# A barrier-free contact limited by velocity mismatch

**Student:** Suppose the barrier between a metal and an n-type semiconductor is removed completely. What is left to resist the current?

**Lecturer:** Two things: the finite number of transverse channels in the semiconductor, and reflection where the electron velocity jumps. Here are the premises.

1. The interface is the sharp, flat plane $z=0$, with the semiconductor at $z<0$. The bands are flat on both sides, and the wave vector $\mathbf k_\parallel$ along the plane is conserved.
2. The semiconductor has one spherical, parabolic, spin-degenerate valley of mass $m_s$, Fermi wave number $k_F$ and Fermi velocity $v_{F,s}=\hbar k_F/m_s$.
3. For every $k_\parallel\le k_F$ the metal has one propagating state per spin in each normal direction, with the same normal speed $v_m$.
4. On each side the normal motion follows an effective-mass equation. The envelope $\psi$ and $(1/m)\,d\psi/dz$ are continuous at $z=0$.
5. The temperature is zero and the voltage $V$ is small.

The voltage convention matters too. Electrons arriving from each side are in equilibrium with their own reservoir, and $eV$ is the difference of the two reservoir electrochemical potentials. The contact resistivity is $\rho_c=V/j$, with $j$ the magnitude of the current density.

## Reflection without a barrier

**Student:** Why should an electron reflect if nothing blocks it?

**Lecturer:** Match the waves. Let the normal speeds be $v_1=\hbar k_1/m_1$ in the semiconductor and $v_2=\hbar k_2/m_2$ in the metal. Take

$$\psi=e^{ik_1z}+b\,e^{-ik_1z}\quad(z<0),\qquad \psi=t\,e^{ik_2z}\quad(z>0).$$

Continuity of $\psi$ and of $(1/m)\,d\psi/dz$ gives

$$1+b=t,\qquad v_1(1-b)=v_2t .$$

Insert $b=t-1$ into the second equation: $v_1(2-t)=v_2t$. Hence

$$t=\frac{2v_1}{v_1+v_2},\qquad b=\frac{v_1-v_2}{v_1+v_2}.$$

**Student:** So is the transmission probability $t^2$?

**Lecturer:** No. Probability flux is density times velocity, so the flux ratio carries a factor $v_2/v_1$:

$$T=\frac{v_2}{v_1}t^2=\frac{4v_1v_2}{(v_1+v_2)^2}.$$

This satisfies $T+b^2=1$. Reflection vanishes when $v_1=v_2$, and a mismatch in either direction causes it.

## From one electron to a current

**Student:** Electrons hit the plane at many angles. How do you weight them?

**Lecturer:** By the flux they carry. Electrons moving toward the metal contribute

$$j_{s\to m}=2e\int_{v_z>0}\frac{d^3k}{(2\pi)^3}\,v_z\,T f_s .$$

At fixed $\mathbf k_\parallel$, $v_z\,dk_z=dE/\hbar$. The velocity therefore cancels against the density of states. The reverse current has the same form with $f_m$, because $T$ is unchanged when $v_1$ and $v_2$ are exchanged. Metal electrons with no propagating semiconductor state at their $\mathbf k_\parallel$ and energy carry no current across. The difference is

$$j=\frac{2e}{h}\int\frac{d^2k_\parallel}{(2\pi)^2}\int dE\,T\,(f_s-f_m).$$

At zero temperature and small voltage the energy integral is $eV\,T(E_F)$, so

$$\frac1{\rho_c}=\frac{2e^2}{h}\int_{k_\parallel\le k_F}\frac{d^2k_\parallel}{(2\pi)^2}\,T(k_\parallel).$$

**Student:** If I set $T=1$, I expect zero resistance.

**Lecturer:** The formula gives a finite value. The disk has area $\pi k_F^2$, hence

$$\frac1{\rho_{\rm Sh}}=\frac{2e^2}{h}\frac{k_F^2}{4\pi},\qquad \rho_{\rm Sh}=\frac{2\pi h}{e^2k_F^2}.$$

This is the Sharvin resistivity. It is included in $\rho_c$ because the voltage is taken between reservoirs. With reflection,

$$\rho_c=\frac{\rho_{\rm Sh}}{\langle T\rangle},\qquad \langle T\rangle=\frac1{\pi k_F^2}\int_{k_\parallel\le k_F}d^2k_\parallel\,T .$$

## The angular average

**Student:** Now put in the sphere.

**Lecturer:** Let $\mu=\cos\theta$, with $\theta$ measured from the normal. Then $k_\parallel=k_F\sqrt{1-\mu^2}$ and $k_\parallel dk_\parallel=-k_F^2\mu\,d\mu$. Reversing the limits removes the minus sign:

$$\langle T\rangle=2\int_0^1\mu\,T(\mu)\,d\mu .$$

The speeds are $v_1=v_{F,s}\mu$ and $v_2=v_m$. With $r=v_{F,s}/v_m$,

$$T(\mu)=\frac{4r\mu}{(1+r\mu)^2},\qquad \langle T\rangle=8r\int_0^1\frac{\mu^2\,d\mu}{(1+r\mu)^2}.$$

Substitute $x=r\mu$, which turns $\mu^2d\mu$ into $x^2dx/r^3$:

$$\langle T\rangle=\frac8{r^2}\int_0^r\frac{x^2}{(1+x)^2}\,dx .$$

Writing $x=(1+x)-1$ gives

$$\frac{x^2}{(1+x)^2}=1-\frac2{1+x}+\frac1{(1+x)^2}.$$

The three terms integrate to $r$, $-2\ln(1+r)$ and $1-1/(1+r)$. Therefore

$$\boxed{\;\langle T\rangle=\frac8{r^2}\left[1+r-\frac1{1+r}-2\ln(1+r)\right],\qquad \rho_c=\frac{\rho_{\rm Sh}}{\langle T\rangle}\;}$$

## Small velocity ratio, and a bound

**Student:** The factor $1/r^2$ looks dangerous at small $r$.

**Lecturer:** The bracket vanishes faster. Expand the integrand instead, $x^2/(1+x)^2=x^2-2x^3+\dots$, and integrate:

$$\langle T\rangle=\frac8{r^2}\left(\frac{r^3}3-\frac{r^4}2+\dots\right)=\frac{8r}3-4r^2+\dots$$

To leading order, $\rho_c\simeq 3\rho_{\rm Sh}/(8r)$.

**Student:** Is that an estimate or a bound?

**Lecturer:** Both. Since $(1+r\mu)^2\ge1$, we have $T\le4r\mu$ for every $r$, and averaging gives $\langle T\rangle\le8r/3$. There is a second inequality, because

$$1-T=\left(\frac{1-r\mu}{1+r\mu}\right)^2\ge0 .$$

So $\langle T\rangle\le1$ as well. Together,

$$\rho_c\ge\rho_{\rm Sh}\,\max\!\left(1,\frac3{8r}\right).$$

The mismatch bound is the stronger one for $r<3/8$. Above that value the Sharvin bound takes over.

The contact resistivity follows the mismatch bound at small $r$, comes closest to the Sharvin bound between $r=1$ and $r=2$, and rises away from it again at larger $r$. The plot shows $\rho_c/\rho_{\rm Sh}$ from the full angular average, together with the larger of the two bounds, against the velocity ratio $r$.

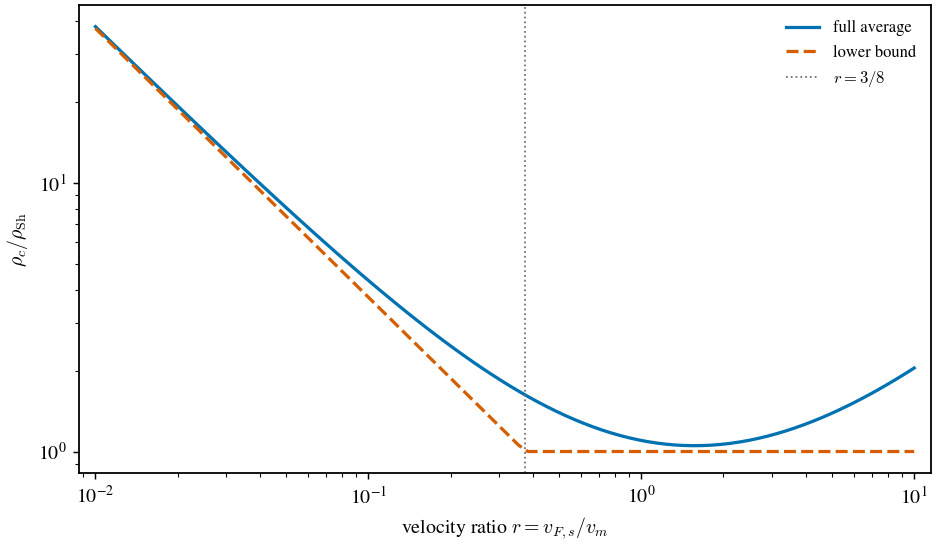

**Student:** Can the mismatch bound be written with the carrier density?

**Lecturer:** Yes. For this valley $k_F^3=3\pi^2n$. Insert $\rho_{\rm Sh}$ and $r=\hbar k_F/(m_sv_m)$:

$$\frac{3\rho_{\rm Sh}}{8r}=\frac38\,\frac{2\pi h}{e^2k_F^2}\,\frac{m_sv_m}{\hbar k_F}=\frac{3\pi^2}{2}\frac{m_sv_m}{e^2k_F^3}=\frac{m_sv_m}{2ne^2}.$$

At fixed $m_s$ and $v_m$ this falls as $1/n$, while $\rho_{\rm Sh}$ falls as $n^{-2/3}$.

**Student:** Show me how the full average and its leading term compare.

**Lecturer:** Here they are for three ratios:

| $r$ | $\langle T\rangle$ | $8r/3$ | $\rho_c/\rho_{\rm Sh}$ |
|---|---|---|---|
| 0.01 | 0.0263 | 0.0267 | 38.1 |
| 0.1 | 0.231 | 0.267 | 4.33 |
| 1 | 0.910 | 2.67 | 1.10 |

In the last row the leading term exceeds one. It still bounds $\langle T\rangle$ from above, but it cannot serve as a transmission probability.

## A model of Ti on n-GaN

**Student:** Take Ti on n-GaN with the barrier removed. May I use the small-$r$ formula, since the semiconductor Fermi surface is small?

**Lecturer:** Calculate $r$ first. Let a model contact stand for this pair, with electron density $n=$ 10²⁰ cm⁻³, an assumed semiconductor mass $m_s=$ 0.2 $m_e$ and an assumed metal normal speed $v_m=$ 10⁶ m/s. The results belong to this model. Then

- $k_F=(3\pi^2n)^{1/3}=$ 1.44 nm⁻¹,
- $v_{F,s}=\hbar k_F/m_s=$ 8.31 × 10⁵ m/s,
- $r=v_{F,s}/v_m=$ 0.831.

This $r$ is above $3/8$, so the full average is needed.

**Student:** How can the Fermi surface be small and $r$ not?

**Lecturer:** Because $r$ compares velocities. Let the metal be isotropic and parabolic with an assumed mass $m_e$, and let $q_m=m_ev_m/\hbar$ be its Fermi wave number. Then

$$r=\frac{k_F}{q_m}\,\frac{m_e}{m_s}.$$

Here $k_F/q_m=$ 0.166, and the light semiconductor mass multiplies it by 5.

**Student:** In that metal the normal speed isn't constant, though.

**Lecturer:** It is $v_m\sqrt{1-k_\parallel^2/q_m^2}$. Over the semiconductor disk it falls at most to 0.986 of $v_m$. Averaging $T$ with this speed gives 0.8724, against 0.8704 with constant speed. The two differ by less than one percent, so premise 3 serves here.

**Student:** And the resistivity?

**Lecturer:** The chain is now short:

- Sharvin resistivity: $\rho_{\rm Sh}=2\pi h/(e^2k_F^2)=$ 7.87 × 10⁻¹⁰ Ω cm².
- Mean transmission: $\langle T\rangle=$ 0.870.
- Contact resistivity: $\rho_c=\rho_{\rm Sh}/\langle T\rangle=$ **9.04 × 10⁻¹⁰ Ω cm²**.

The leading small-$r$ expression would give $m_sv_m/(2ne^2)=$ 3.55 × 10⁻¹⁰ Ω cm². That lies below $\rho_{\rm Sh}$, so it is a valid but weak lower bound, and the Sharvin bound is the stronger one. In this model the finite number of channels sets most of the resistivity, and velocity mismatch raises it by the factor $1/\langle T\rangle=$ 1.15.